# Temporary and lasting excitation at a small gap

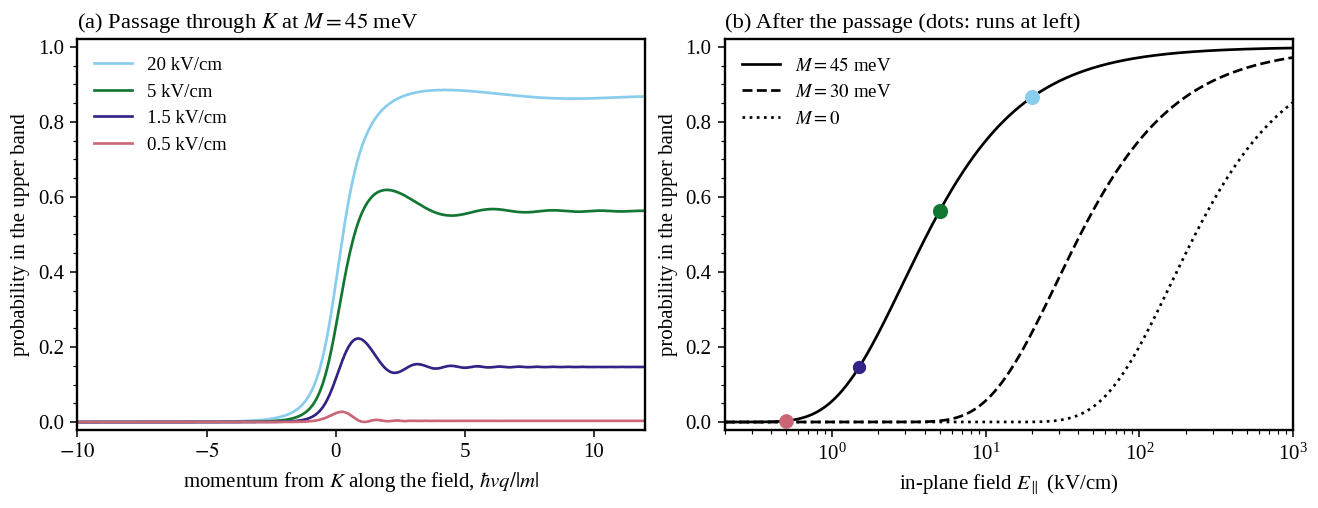

An in-plane field $E_\parallel$ drives an electron straight through the valley $K$ of a model honeycomb sheet. The evolution is coherent, with two bands, one spin and no scattering. $M$ is the sublattice energy offset, $|m|$ half the gap at $K$, $v$ the band velocity and $q$ the momentum from $K$. The curves in (b) follow $P=e^{-E_0/E_\parallel}$, with $E_0=\pi m^2/(\hbar v e)$.

In (a), the salmon curve rises to a small hump near $K$, then settles on a plateau. Keep $M=45$ meV and halve that run's field to 0.25 kV/cm. Roughly how many times higher than the plateau is the hump now?

- **A.** 2
- **B.** 10
- **C.** 80
- **D.** 500

**Answer: D.**

The green dot in (b) lies near 0.56, so $E_0\approx5\ln(1/0.56)\approx2.9$ kV/cm. The plateau is then $e^{-5.8}\approx0.003$ at 0.5 kV/cm, but $e^{-11.6}\approx10^{-5}$ at 0.25.

The hump is mostly reversible mixing of the bands. For slow driving, its probability at $K$ is about $(\pi E_\parallel/4E_0)^2$. This gives 0.02 at 0.5 kV/cm, the right size for the salmon hump, and 0.005 at 0.25. The ratio is $0.005/10^{-5}=500$.

**Why the others fail**

- **A** lets the hump shrink fourfold but holds the plateau fixed. The solid curve in (b) drops towards low field.
- **B** is roughly the ratio in the salmon run itself. It would survive only if both parts scaled alike.
- **C** squares that ratio, as if the hump also obeyed the exponential law. Only the plateau does.

So well below $E_0$, lasting transfer is negligible and temporary mixing is the larger effect. Well above it, the order reverses: on the light blue curve, the overshoot is a slight ripple on a large permanent transfer.